\section*{Alumina diaphragm head: what moves the signal?}

I want the sign and size of the change in capacitance signal when I alter the diaphragm thickness, the head temperature, the chamber temperature or the chamber pressure, one at a time.

\subsection*{Model}

My model diaphragm is a clamped round plate of radius $a=$ 15 mm and thickness $t=$ 0.2 mm, without residual tension, so bending alone resists the load. Its assumed elastic constants are $E=$ 350 GPa and $\nu=$ 0.25. A fixed electrode of the same radius faces its metallised side across an evacuated gap $g=$ 0.02 mm. Gas at head pressure $p_h$ pushes the plate towards the electrode, and I count this deflection $w$ as positive. I take small deflections and slopes, treat the gap locally as a parallel-plate capacitor, and leave out electrostatic force and fringe fields.

The plate equation $D\nabla^4 w=p_h$, with $w(a)=w'(a)=0$ and a regular centre, gives
\begin{equation}
w=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad
w_0=\frac{p_h a^4}{64D},\qquad
D=\frac{Et^3}{12(1-\nu^2)} .
\end{equation}
With $u=1-r^2/a^2$, $C_0=\varepsilon_0\pi a^2/g$ and $x=w_0/g$, where $0<x<1$, the signal $S=(C-C_0)/C_0$ is
\begin{equation}
S=\int_0^1\frac{du}{1-xu^2}-1
=\frac{\operatorname{artanh}\sqrt{x}}{\sqrt{x}}-1
=\frac{x}{3}+\frac{x^2}{5}+\cdots
\end{equation}

The head, at $T_h$, meets the chamber, at $T_c$ and pressure $p$, through a thin aperture. In the molecular limit each side sends through it the Maxwellian flux $p_i/\sqrt{2\pi mkT_i}$, where $m$ is the molecular mass. Zero net flow requires equal fluxes. In the viscous limit I take gas at rest without thermal creep, so the pressures are equal:
\begin{equation}
p_h=p\sqrt{T_h/T_c}\quad\text{(molecular)},\qquad
p_h=p\quad\text{(viscous)} .
\end{equation}
To first order in $x$, the molecular signal is therefore
\begin{equation}
S=\frac{p\,a^4}{192Dg}\sqrt{\frac{T_h}{T_c}}
=\frac{(1-\nu^2)\,p\,a^4}{16Et^3g}\sqrt{\frac{T_h}{T_c}} .
\end{equation}

\subsection*{Starting point}

I start at $p=$ 0.1 Pa, $T_h=$ 318 K and $T_c=$ 293 K. For an assumed hard-sphere diameter $\delta=$ 0.4 nm, the mean free path $kT_c/(\sqrt2\,\pi\delta^2p)$ is 56.9 mm, against an aperture 2 mm wide. I use the molecular law here. The centre moves by 0.331 nm and the signal is 5.52 parts per million. The next term of the series is a fraction $3x/5$ of the first, or 9.93 parts per million of it, so I keep the first term.

\subsection*{Reasoning before calculating}

\textbf{Thicker plate, 0.2 to 0.22 mm, same gap.} Stiffness grows as $t^3$, so the signal must fall. To first order, the fractional loss is three times the fractional gain in thickness.

\textbf{Hotter head, 318 to 393 K.} I hold $E$, $\nu$, $t$, $a$ and $g$ fixed to isolate the gas effect. At a given head pressure the flux out of the head, $p_h/\sqrt{2\pi mkT_h}$, falls as $T_h$ rises, so balancing the unchanged flux from the chamber takes a higher head pressure. The signal rises, to first order by half the fractional rise in $T_h$.

\textbf{Hotter chamber, 293 to 353 K.} The sign depends on what I hold fixed. At fixed $p$, the flux into the head falls as $T_c^{-1/2}$ and the signal falls. At fixed chamber number density, $p$ rises as $T_c$, the flux rises as $T_c^{1/2}$, and so does the signal.

\textbf{Higher pressure, 0.1 to 1000 Pa.} Here I compare the signal per pascal, $S/p$. The mean free path shrinks to 0.00569 mm and I switch to the viscous law. This removes the factor $\sqrt{T_h/T_c}=$ 1.042, which lowers $S/p$. But now $x=$ 0.159, and the narrowing gap raises $S/p$ by more than the fraction $3x/5=$ 0.0953, because every later term is positive. That gain exceeds the fraction 0.0418 by which the lost factor stood above one. The net change is a rise.

\subsection*{Calculation}

The estimates are the first-order changes above. For pressure, the estimate is the lower bound $(1+3x/5)/\sqrt{T_h/T_c}-1$. The last column uses the full power laws and, at the higher pressure, the full artanh expression.

\begin{center}
\begin{tabular}{lrr}
Change & Estimate (\%) & Calculated (\%)\\
\hline
Thickness, $S$ & $-$30 & $-$24.9\\
Head temperature, $S$ & $+$11.8 & $+$11.2\\
Chamber temperature, fixed $p$, $S$ & $-$10.2 & $-$8.89\\
Chamber temperature, fixed density, $S$ & $+$10.2 & $+$9.76\\
Pressure, $S/p$ & $+$5.14 & $+$6.33
\end{tabular}
\end{center}

The signs agree throughout. In the first four rows the calculated change is smaller than the estimate: the falling laws $t^{-3}$ and $T_c^{-1/2}$ are convex and lie above their tangents, while the rising square roots are concave and lie below theirs. In the last row it is larger, since the bound drops the positive terms beyond $x^2$.

The change in $S/p$ turns from a fall into a rise near 420 Pa, where the narrowing gap makes up for the lost factor $\sqrt{T_h/T_c}$, and the full expression pulls away from the lower bound as the pressure grows. Both curves use the viscous law and are relative to the molecular signal per pascal at 0.1 Pa, with $T_h=$ 318 K, $T_c=$ 293 K, $t=$ 0.2 mm and $g=$ 0.02 mm held fixed.

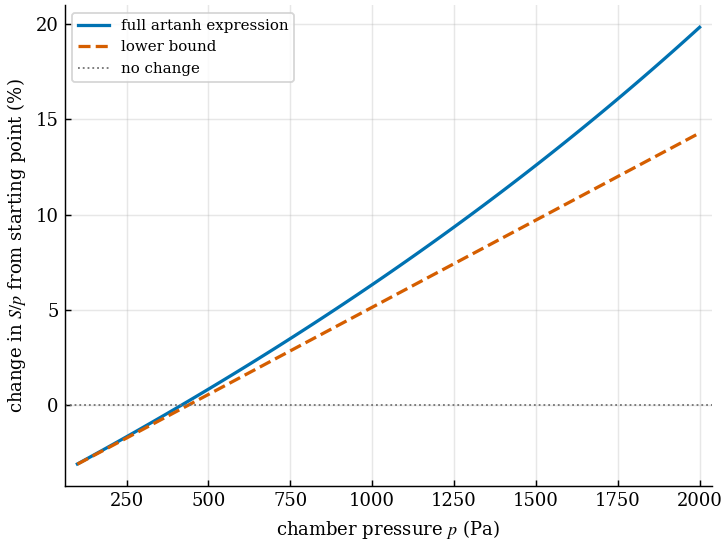

